Forksheet notes: effective edges of a SiGe sheet from two decay lengths

Problem. My forksheet has a SiGe sheet of thickness t = 10 nm and width w = 15 nm, with gate above, below and at one side edge, and a dielectric wall at the other. I want the effective edges, where the gate potential may be taken as fixed: a distance a beyond the gated side edge, and b beyond the top and bottom faces. Hence W = w + a and T = t + 2b.

The data, made for this exercise and rounded as a potential calculation would report them, are two decay lengths along the channel:
λ₁ = 3.58 nm, profile without a sign change;
λ₂ = 2.54 nm, one sign change across the width, none across the thickness.
Each has a standard error s = 0.01 nm, rounding included; the errors are independent.

Model. I take x along the channel, y from the wall (0 to W) and z across the thickness (0 to T). Permittivity is uniform in this rectangle, fixed charge does not vary with x, and mobile charge is left out. I write u for the potential minus its long-channel solution. Then:
∇²u = 0
u = 0 at y = W, z = 0 and z = T
∂u/∂y = 0 at y = 0, since the normal field vanishes at the wall.

Mirror step. I extend u evenly, u(−y) = u(y). The zero slope at y = 0 makes the extension a solution across the wall plane, and it vanishes at y = ±W. This is a gate-all-around sheet of effective width 2W. Conversely, every even solution of that sheet satisfies the wall condition. Its slowest mode is even, so both devices share the same scale length.

The modes I need are
u = cos(qπy/(2W)) sin(πz/T) e^(−x/λ), q = 1, 3.
Inserting them in ∇²u = 0 gives
1/λ₁² = (π/T)² + (π/(2W))²
1/λ₂² = (π/T)² + (3π/(2W))².
The q = 3 mode changes sign once, at y = W/3, which matches the second profile.

Inversion. Subtracting removes T:
D = 1/λ₂² − 1/λ₁² = 2π²/W², so W = π√(2/D).
Nine times the first equation minus the second removes W:
Q = (9/λ₁² − 1/λ₂²)/8 = (π/T)², so T = π/√Q.

I get W = 16.01 nm and T = 12.01 nm, hence a = 1.01 nm and b = 1.01 nm.

Errors. Differentiating, to first order:
dW = (W/D)(dλ₂/λ₂³ − dλ₁/λ₁³)
dT = (T/(8Q))(9 dλ₁/λ₁³ − dλ₂/λ₂³).
Adding independent contributions in quadrature:
σ(a) = σ(W) = (Ws/D)√(1/λ₁⁶ + 1/λ₂⁶) = 0.13 nm
σ(b) = σ(T)/2 = (Ts/(16Q))√(81/λ₁⁶ + 1/λ₂⁶) = 0.023 nm.

Does one offset serve all gated faces? The errors of a and b share the same data, so I propagate the difference directly:
d(a − b) = g₂ dλ₂ − g₁ dλ₁
g₁ = [W/D + 9T/(16Q)]/λ₁³
g₂ = [W/D + T/(16Q)]/λ₂³.
This gives a − b = 0.008 nm with standard error s√(g₁² + g₂²) = 0.15 nm. The difference lies within one standard error, so these data do not separate a from b.

Can an error of one s in λ₂ alone reverse the order of a and b? The plot shows both offsets against λ₂, with λ₁ = 3.58 nm, t = 10 nm and w = 15 nm held fixed, and vertical lines one standard error either side of the measured λ₂. It can: a rises steeply while b hardly changes, and the curves cross between the lines.

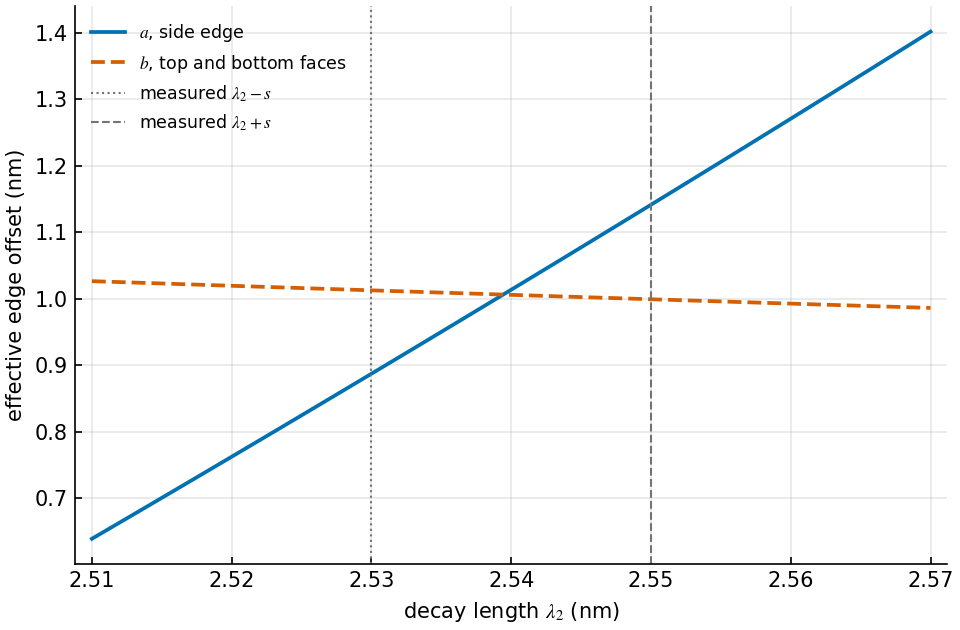

Mirror prediction. A gate-all-around sheet of physical width 2w = 30 nm, with the same t, a and b, has effective width 2W and therefore scale length λ₁ = 3.58 nm.